\section*{Volume term of charged colloids in linear screening}

\subsection*{Model and result}

I take $N$ hard spheres of radius $a$, each with a charge $-Ze$ spread uniformly over its surface, at fixed non-overlapping positions $\mathbf R_j$ in a periodic box of volume $V$. The box also holds $N_+$ and $N_-$ point ions of charge $\pm e$, which cannot enter the spheres. The whole is neutral, so $N_+-N_-=ZN$. The solvent is a continuum of relative permittivity $\varepsilon$, and I give the spheres the same permittivity. With $\beta=1/k_BT$, the Bjerrum length in SI units is $\lambda_B=\beta e^2/(4\pi\varepsilon_0\varepsilon)$. I measure charge densities in units of $e$ and the potential $\phi$ in units of $k_BT/e$. Poisson's equation then sets $\nabla^2\phi$ equal to $-4\pi\lambda_B$ times the charge density.

The ions move in the free volume $V_f=V(1-\eta)$, where $\eta=(4\pi a^3/3)(N/V)$ is the volume fraction of the spheres. All mean ion densities refer to this free volume:
\begin{equation}
n_\pm=\frac{N_\pm}{V_f},\qquad s=n_++n_-,\qquad \bar q=n_+-n_-,\qquad \kappa^2=4\pi\lambda_B s .
\end{equation}
I also use the abbreviations
\begin{equation}
y=\frac{\bar q}{s}=\frac{ZN}{N_++N_-},\qquad \theta=\frac{e^{\kappa a}}{1+\kappa a}.
\end{equation}
Without salt $N_-=0$ and $y=1$; added salt lowers $y$. I take the box side much larger than $1/\kappa$ and drop the interaction of a sphere with its own periodic images. Sums over other spheres include their images.

The effective Hamiltonian $H$ is the Helmholtz free energy of the ions in the field of the fixed spheres, including the Coulomb energy of the spheres. From it I subtract the bare self-energy of each charged surface, $Z^2\lambda_B/(2a)$ in units of $k_BT$. The result to be derived is
\begin{equation}\label{eq:H}
\beta H=\beta F_0+\sum_{j<l}\beta v(R_{jl}),\qquad
\beta v(R)=Z^2\lambda_B\theta^2\,\frac{e^{-\kappa R}}{R},
\end{equation}
where $R_{jl}=|\mathbf R_j-\mathbf R_l|$ and $v$ is the screened Coulomb pair potential of Derjaguin, Landau, Verwey and Overbeek (DLVO). The volume term $F_0$ is independent of the positions:
\begin{equation}\label{eq:F0}
\beta F_0=\sum_{i=\pm}N_i\left[\ln(n_i\Lambda_i^3)-1\right]
-\frac{NZ^2\lambda_B\kappa}{2(1+\kappa a)}
-\frac{(N_+-N_-)^2}{2(N_++N_-)} .
\end{equation}
Here $\Lambda_i$ is the thermal wavelength of species $i$. I call the first sum $\beta F_{\rm id}$; a species that is absent contributes nothing to it.

\subsection*{Route 1: reversible charging in real space}

\paragraph{The charging path.}
I want a path that keeps the ion numbers fixed and the box neutral. Let each sphere carry the charge $-\xi Z$, and let a uniform background of density $-(1-\xi)\bar q$ fill the free volume. The total external charge is $-ZN$ for every $\xi$ between $0$ and $1$. At $\xi=0$ the background cancels the charge of the uniformly distributed ions, the field vanishes, and the mean-field free energy is $F_{\rm id}$. At $\xi=1$ I have the system of interest.

The reversible work of moving external charge is that charge times the potential difference. A step $d\xi$ takes the charge $-Z\,d\xi$ per sphere out of the background and puts it on the surface, so
\begin{equation}\label{eq:work}
\frac{d(\beta F)}{d\xi}=-Z\sum_j\left(\langle\phi\rangle_j-\bar\phi\right).
\end{equation}
Here $\langle\phi\rangle_j$ is the average over the surface of sphere $j$, and $\bar\phi$ is the average over the free volume.

\paragraph{The linear problem.}
In the mean potential the ions follow the Boltzmann distributions $\rho_\pm=N_\pm e^{\mp\phi}/\int_{V_f}e^{\mp\phi}\,d^3r$. To first order in $\phi-\bar\phi$ these are
\begin{equation}\label{eq:lin}
\rho_\pm=n_\pm\left[1\mp(\phi-\bar\phi)\right],
\end{equation}
which conserve both ion numbers. The ionic charge density is $\bar q-s(\phi-\bar\phi)$. Adding the background, I find in the free volume
\begin{equation}
\nabla^2\phi=\kappa^2(\phi-\bar\phi)-4\pi\lambda_B\,\xi\bar q .
\end{equation}
Inside the spheres $\nabla^2\phi=0$, and across each surface the outward radial derivative jumps by $\xi Z\lambda_B/a^2$. Both sources are proportional to $\xi$, while $\kappa$ is constant along the path. Hence $\phi-\bar\phi$ is proportional to $\xi$, and the integral of \eqref{eq:work} is half the value of its right side at $\xi=1$.

At $\xi=1$ I remove the constant source by defining $\psi=\phi-\bar\phi-y$. Since $\kappa^2y=4\pi\lambda_B\bar q$, this function obeys
\begin{equation}\label{eq:bvp}
\nabla^2\psi=\kappa^2\psi\ \ \text{outside},\qquad
\nabla^2\psi=0\ \ \text{inside},\qquad
\partial_r\psi\big|_{a^+}-\partial_r\psi\big|_{a^-}=\frac{Z\lambda_B}{a^2},
\end{equation}
and is continuous at the surfaces. Gauss's theorem applied to \eqref{eq:bvp} gives $\kappa^2\int_{V_f}\psi\,d^3r=-4\pi\lambda_BZN$. The mean of $\psi$ over the free volume is therefore $-y$, as its definition requires, and I need impose no further condition.

I insert $\phi-\bar\phi=\psi+y$ into the work, use $ZN=N_+-N_-$, and subtract the bare self-energies:
\begin{equation}\label{eq:charged}
\beta H=\beta F_{\rm id}-\frac{(N_+-N_-)^2}{2(N_++N_-)}
-\frac Z2\sum_j\langle\psi\rangle_j-\frac{NZ^2\lambda_B}{2a}.
\end{equation}
The second term is $-ZNy/2$. It arises because the zero of the screened potential $\psi$ is offset from the mean potential.

\paragraph{One sphere.}
I solve \eqref{eq:bvp} by successive reflections, starting from the solution for a single sphere. It is constant inside, and outside it is the decaying solution with slope $Z\lambda_B/a^2$ at $r=a$:
\begin{equation}\label{eq:psi1}
\psi_1(r)=-Z\lambda_B\theta\,\frac{e^{-\kappa r}}{r},\qquad
\psi_1(a)=-\frac{Z\lambda_B}{a(1+\kappa a)} .
\end{equation}

\paragraph{The field of a neighbour.}
A second sphere at distance $R\ge2a$ produces an incident field that is regular throughout the region occupied by sphere $j$. Its average over directions about $\mathbf R_j$ is a regular, spherically symmetric solution of the screened equation with the central value $\psi_1(R)$. It must therefore equal $\psi_1(R)\,b(r)$, with $b(r)=\sinh(\kappa r)/(\kappa r)$.

Sphere $j$ contains no ions, so it scatters this field. The boundary conditions do not mix spherical harmonics, and the nonspherical ones have zero surface average, so it is enough to treat the spherical part. The scattered wave in this part is a multiple of $d(r)=e^{-\kappa r}/r$. The interior solution is constant, and $\psi_1$ has already accounted for the surface charge. The incident and scattered waves together must thus have zero slope at $r=a$, which makes their sum $\psi_1(R)\,[\,b(r)-d(r)\,b'(a)/d'(a)\,]$. With the Wronskian $bd'-db'=-1/r^2$ and $d'(a)=-e^{-\kappa a}(1+\kappa a)/a^2$, the surface value is
\begin{equation}
\psi_1(R)\,\frac{b(a)d'(a)-d(a)b'(a)}{d'(a)}=\theta\,\psi_1(R).
\end{equation}

Every further reflection involves at least two passages from one sphere to another. I truncate the series before these terms and obtain
\begin{equation}\label{eq:surface}
\langle\psi\rangle_j=-\frac{Z\lambda_B}{a(1+\kappa a)}
-Z\lambda_B\theta^2\sum_{l\ne j}\frac{e^{-\kappa R_{jl}}}{R_{jl}} .
\end{equation}

\paragraph{Collecting terms.}
In \eqref{eq:charged} the first term of \eqref{eq:surface} combines with the bare self-energy to give, per sphere,
\begin{equation}
\frac{Z^2\lambda_B}{2a(1+\kappa a)}-\frac{Z^2\lambda_B}{2a}
=-\frac{Z^2\lambda_B\kappa}{2(1+\kappa a)} .
\end{equation}
The second term of \eqref{eq:surface} counts each pair twice, which cancels the factor $1/2$ and leaves $\sum_{j<l}\beta v(R_{jl})$. This gives \eqref{eq:H} and \eqref{eq:F0}.

\subsection*{Route 2: minimising a density functional in Fourier space}

\paragraph{The quadratic functional.}
I now start from the mean-field free-energy functional of the ion densities,
\begin{equation}
\beta\mathcal F=\sum_{i=\pm}\int_{V_f}\rho_i\left[\ln(\rho_i\Lambda_i^3)-1\right]d^3r
+\beta U-\frac{NZ^2\lambda_B}{2a},
\end{equation}
where $U$ is the Coulomb energy of the ionic charge density $q=\rho_+-\rho_-$ together with the surface charges. Its minimum at fixed $N_\pm$ is $\beta H$. I write $\rho_i=n_i+\delta\rho_i$ and expand the first term to second order. The linear part vanishes because each $\delta\rho_i$ integrates to zero, which leaves $\beta F_{\rm id}+\sum_i\int_{V_f}\delta\rho_i^2/(2n_i)\,d^3r$.

The energy $U$ depends on the two densities through their difference. At given $\delta q=q-\bar q$ the quadratic form is least for $\delta\rho_\pm=\pm n_\pm\delta q/s$, where it equals $\tfrac{1}{2}\delta q^2/s$. Using $\int_{V_f}q\,d^3r=\bar qV_f$, I get
\begin{equation}\label{eq:square}
\frac{1}{2}\int_{V_f}\frac{(q-\bar q)^2}{s}\,d^3r
=\frac{1}{2}\int_{V_f}\frac{q^2}{s}\,d^3r-\frac{(N_+-N_-)^2}{2(N_++N_-)} .
\end{equation}
Extending $q$ by zero into the cores lets me take the last integral over the whole box.

\paragraph{Exclusion from the cores.}
To use plane waves I let $q$ vary freely in the box, with total charge $ZN$, and add a Lagrange term $\int qw\,d^3r$. The multiplier field $w$ equals a constant $w_0$ inside each core and vanishes outside. This term is zero for every density that respects the exclusion. I shall choose $w_0$ so that the cloud induced by a sphere vanishes in that sphere's core.

My convention is $\hat q(\mathbf k)=\int q\,e^{-i\mathbf k\cdot\mathbf r}d^3r$. I define
\begin{equation}
C_{\mathbf k}=\sum_je^{-i\mathbf k\cdot\mathbf R_j},\qquad
G=\frac{4\pi\lambda_B}{k^2},\qquad
f=\frac{\sin ka}{ka},\qquad
\hat w=4\pi w_0\,\frac{\sin ka-ka\cos ka}{k^3},
\end{equation}
so that the surface charges have the transform $-ZfC_{\mathbf k}$ and the multiplier has the transform $\hat wC_{\mathbf k}$. The part of the functional that depends on $q$ is
\begin{equation}\label{eq:Phi}
\Phi=\frac{1}{V}\sum_{\mathbf k}\frac{1}{2}\left[\frac{|\hat q|^2}{s}
+G\,|\hat q-ZfC_{\mathbf k}|^2
+2\hat w\,{\rm Re}\,(\hat q^*C_{\mathbf k})\right].
\end{equation}
Neutrality removes the Coulomb term at $\mathbf k=0$.

\paragraph{The induced cloud.}
The modes with $\mathbf k\ne0$ decouple. Minimising each gives $\hat q=\hat q_1C_{\mathbf k}$, a superposition of identical clouds, with
\begin{equation}
\hat q_1=-\frac{\hat u}{1/s+G},\qquad \hat u=\hat w-ZGf .
\end{equation}
In terms of $A=w_0a/(Z\lambda_B)$ I have $\hat w=ZGA(f-\cos ka)$, and so
\begin{equation}
\hat u=-ZGg,\qquad
\hat q_1=\frac{Z\kappa^2g}{k^2+\kappa^2},\qquad
g=(1-A)f+A\cos ka .
\end{equation}
The inverse transform of $f/(k^2+\kappa^2)$ is the screened potential of a unit shell,
\begin{equation}
Y(r)=\frac{e^{-\kappa r_>}\sinh\kappa r_<}{4\pi\kappa ar},
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $a$. Because $\cos ka=\partial_a(af)$, the inverse transform of $\cos ka/(k^2+\kappa^2)$ is $\partial_a(aY)$. For $r<a$ the cloud is therefore
\begin{equation}
q_1(r)=\frac{Z\kappa^2e^{-\kappa a}}{4\pi}\,\frac{\sinh\kappa r}{r}
\left[\frac{1-A}{\kappa a}-A\right].
\end{equation}
It vanishes throughout the core if $A=1/(1+\kappa a)$. With this choice,
\begin{equation}\label{eq:cloud}
g=\frac{\cos ka+(\kappa/k)\sin ka}{1+\kappa a},\qquad
q_1(r)=Z\kappa^2\theta\,\frac{e^{-\kappa r}}{4\pi r}\quad(r>a).
\end{equation}
This cloud carries the total charge $Z$.

\paragraph{The minimum and the zero mode.}
At the minimum each nonzero mode contributes $\tfrac{1}{2}\hat W|C_{\mathbf k}|^2/V$ to $\Phi$, where
\begin{equation}\label{eq:W}
\hat W(k)=Z^2Gf^2+\hat q_1\hat u
=Z^2G\left[f^2-\frac{\kappa^2g^2}{k^2+\kappa^2}\right].
\end{equation}
The bracket vanishes as $k^2$ at small $k$, and its expansion gives the finite limit
\begin{equation}
\hat W(0)=4\pi\lambda_BZ^2\left[\frac1{\kappa^2}+\frac{2a^2}{3(1+\kappa a)}\right]
=\frac{Z^2}{s}+2Z\hat w(0).
\end{equation}
The zero mode is fixed by $\hat q(0)=ZN$. Its contribution to \eqref{eq:Phi} is $\tfrac{1}{2}N^2[Z^2/s+2Z\hat w(0)]/V$, which equals $\tfrac{1}{2}\hat W(0)N^2/V$. It thus supplies the missing term of the sum over $\mathbf k$, and Poisson summation yields
\begin{equation}\label{eq:sum}
\Phi_{\min}=\frac{1}{V}\sum_{\mathbf k}\frac{1}{2}\hat W|C_{\mathbf k}|^2
=\frac N2W(0)+\sum_{j<l}W(R_{jl}),
\end{equation}
where $W(R)$ is the inverse transform of $\hat W$.

\paragraph{The self term.}
At $R=0$ the first part of \eqref{eq:W} gives $Z^2\lambda_B/a$, twice the bare self-energy. By Parseval's theorem the second part gives $\int q_1u\,d^3r$. The cloud lies outside the core, where $u=-Z\lambda_B/r$, so
\begin{equation}\label{eq:self}
W(0)-\frac{Z^2\lambda_B}{a}
=-Z^2\lambda_B\kappa^2\theta\int_a^\infty e^{-\kappa r}dr
=-\frac{Z^2\lambda_B\kappa}{1+\kappa a}.
\end{equation}
The second term of \eqref{eq:F0} is therefore half the Coulomb energy of each sphere with its own cloud, summed over the spheres.

\paragraph{The pair term.}
Since $\hat W$ is even in $k$,
\begin{equation}
W(R)=\frac1{4\pi^2iR}\int_{-\infty}^{\infty}k\,\hat W(k)\,e^{ikR}\,dk .
\end{equation}
The functions $f$ and $g$ are entire and $\hat W$ is regular at the origin, so its singularities are the simple poles at $k=\pm i\kappa$. Its exponential growth in the upper half-plane is at most $e^{2a\,{\rm Im}\,k}$, and for $R>2a$ I can close the contour there. The residue of the integrand at $i\kappa$ is $2\pi\lambda_BZ^2g(i\kappa)^2e^{-\kappa R}$, and \eqref{eq:cloud} gives $g(i\kappa)=\theta$. Hence $W(R)=\beta v(R)$.

I add $\beta F_{\rm id}$, the constant from \eqref{eq:square} and the minimum \eqref{eq:sum}, subtract the bare self-energies and use \eqref{eq:self}. This gives \eqref{eq:H} and \eqref{eq:F0} again.

\subsection*{Density dependence and the salt-free latex}

The total free energy is $F_0$ plus the free energy of $N$ hard spheres with the pair potential $v$. At fixed $N$, $N_\pm$ and $V$ the volume term cancels from averages over sphere positions. It does add the part $P_0=-\partial F_0/\partial V$ to the pressure, and this part is what I now examine.

At fixed particle numbers $dV=dV_f$ and $\kappa\propto V_f^{-1/2}$, while the last term of \eqref{eq:F0} is constant. With $x=\kappa a$ and $\Gamma=Z\lambda_B/a$, differentiation gives
\begin{equation}\label{eq:P}
\beta P_0=s\left[1-\frac{y\Gamma x}{4(1+x)^2}\right],\qquad
x^2=\frac{3\Gamma\eta}{y(1-\eta)} .
\end{equation}
Under compression $y$ stays fixed and $x$ increases. Using $s=x^2/(4\pi\lambda_Ba^2)$, I find the slope
\begin{equation}
4\pi\lambda_Ba^2\,\frac{d(\beta P_0)}{dx}=2x\left[1-\frac{y\Gamma}{h(x)}\right],\qquad
h(x)=\frac{8(1+x)^3}{x(3+x)} .
\end{equation}
The function $h$ diverges at small and at large $x$. Its stationary points obey $x^2+4x-3=0$, so it has a single minimum on the positive axis, at $x_c=\sqrt7-2$. Since $y\le1$, for $y\Gamma>h(x_c)$ this point lies at $\eta<x_c^2/[3h(x_c)]=0.0092$. Thus $P_0$ falls over some range of density, which I call a van der Waals loop, if and only if
\begin{equation}\label{eq:loop}
y\Gamma>\Gamma_c=h(x_c)=\frac{16}{9}\left(7\sqrt7-10\right)=15.1.
\end{equation}
As $1/y=1+(2/Z)(N_-/N)$, this is a condition of low salt: the number of salt pairs per sphere must satisfy $N_-/N<(Z/2)(\Gamma/\Gamma_c-1)$.

For a salt-free latex in water I take $Z=1000$, $a=50$~nm and $T=298$~K, with an assumed relative permittivity $\varepsilon=80$. The numbers that follow belong to this model. It has $\lambda_B=0.701$~nm and $\Gamma=14.0$, and the last term of \eqref{eq:F0} is $-Z/2$ per sphere at every density. The table lists the second term per sphere, the pressure \eqref{eq:P}, and the one-sphere surface value $y+\psi_1(a)=1-\Gamma/(1+x)$ of $\phi-\bar\phi$.

\begin{center}
\begin{tabular}{ccccc}
$\eta$ & $\kappa a$ & $-Z^2\lambda_B\kappa/[2(1+\kappa a)]$ & $P_0$ (Pa) & $y+\psi_1(a)$\\
\hline
$0.001$ & $0.205$ & $-1193$ & $3.97$ & $-10.6$\\
$0.01$ & $0.652$ & $-2766$ & $12.9$ & $-7.49$\\
$0.05$ & $1.49$ & $-4192$ & $65.1$ & $-4.63$
\end{tabular}
\end{center}

Here $\Gamma<\Gamma_c$, so $P_0$ rises monotonically with density. At this radius the loop opens at $Z=1081$. For an assumed larger charge $Z=1500$, with the other parameters unchanged, $\Gamma=21.0$. The roots of $h(x)=\Gamma$ then show that the salt-free $P_0$ falls between volume fractions of $0.070$\% and $5.5$\%. That loop closes when the salt reaches $291$ pairs per sphere.

Differentiating the volume term gave the pressure \eqref{eq:P}, which I plot against $\eta$ for the salt-free latex at three charges, with $a=50$~nm, $T=298$~K and $\varepsilon=80$ held fixed. At $Z=1000$ it rises throughout, and at the threshold $Z=1081$ it has a horizontal tangent at one density. At $Z=1500$ the pressure of this linearised model passes a low maximum and then falls to negative values before rising again; the vertical lines mark the ends of the falling branch, the two roots of $h(x)=\Gamma$.

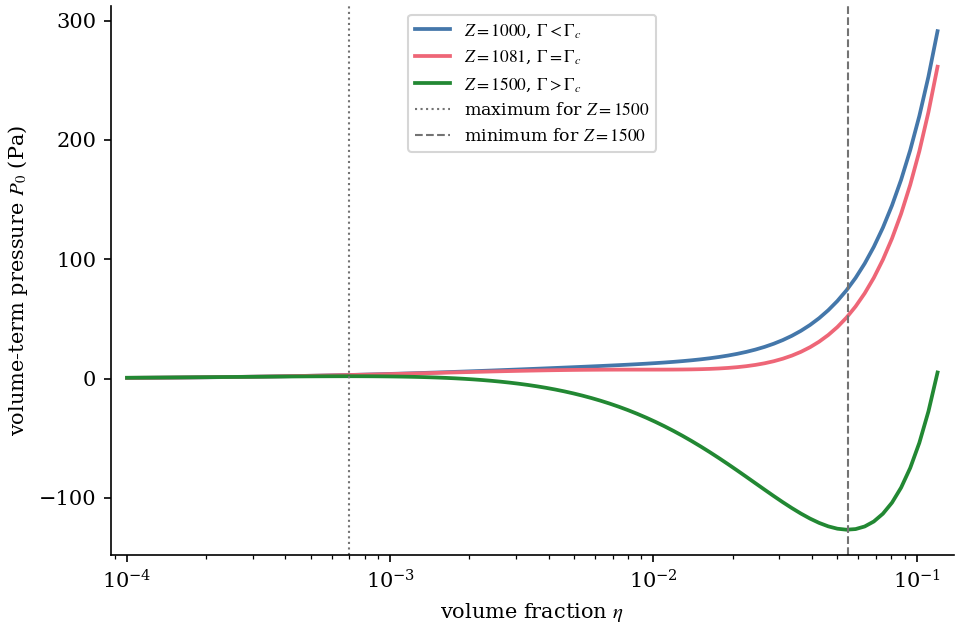

\subsection*{What each route assumes}

\paragraph{Shared premises.}
Both routes use point ions in a dielectric continuum and spheres with a fixed, uniform surface charge. Both are mean-field treatments, so $F_0$ contains no correlation energy of the ions among themselves. Both hold $N_\pm$ fixed and expand about the mean densities in the free volume, which is why $\kappa$ depends on the density of the spheres. The expansion presupposes $|\phi-\bar\phi|\ll1$.

\paragraph{Route 1.}
This route needs the linearised Boltzmann distributions \eqref{eq:lin} and the expression \eqref{eq:work} for reversible work. It keeps the ions out of every core, and \eqref{eq:charged} holds within the linear theory at any volume fraction. Its further approximation is the truncation \eqref{eq:surface}. This omits paths that return to the starting sphere and paths that link three or more spheres, and so omits both corrections to $v$ and many-body terms. The last term of \eqref{eq:F0} is obtained before the truncation. The retained spherical components have no field inside the cores, so this route would give the same result with a different permittivity there.

\paragraph{Route 2.}
This route needs the minimum principle and the second-order expansion of the ideal-gas functional. It also needs one permittivity throughout the box, which makes the Coulomb energy diagonal in $\mathbf k$. Its further approximation is to fix the multiplier at its one-sphere value. Each cloud then avoids its own core but penetrates the cores of the neighbours. Pairwise additivity follows from this choice, since it makes $\Phi_{\min}$ quadratic in $C_{\mathbf k}$.

The Lagrange term vanishes on all densities that respect the exclusion, and I minimised over a larger set. Hence \eqref{eq:H} is a lower bound on the minimum of the quadratic functional with full exclusion. The stationarity conditions of that constrained problem are \eqref{eq:lin}, so its minimum is \eqref{eq:charged}. The total correction dropped in Route 1 is therefore non-negative.

\paragraph{The linearisation premise and the loop.}
All three surface values in the table exceed unity in magnitude, so these states do not meet the premise $|\phi-\bar\phi|\ll1$. The same holds wherever $P_0$ falls with density. There $\Gamma\ge y\Gamma>h(x)$, and
\begin{equation}
\frac{\Gamma}{1+x}>\frac{h(x)}{1+x}
=\frac{64}{9}+\frac{8(x-3)^2}{9x(3+x)}\ge\frac{64}{9}.
\end{equation}
The neighbour terms in \eqref{eq:surface} are negative and $y\le1$, so $\langle\phi\rangle_j-\bar\phi<-55/9$ on the whole falling branch. The criterion \eqref{eq:loop} is thus a result for the volume term of the linearised model, and the loop it describes lies outside the range in which the potential is small.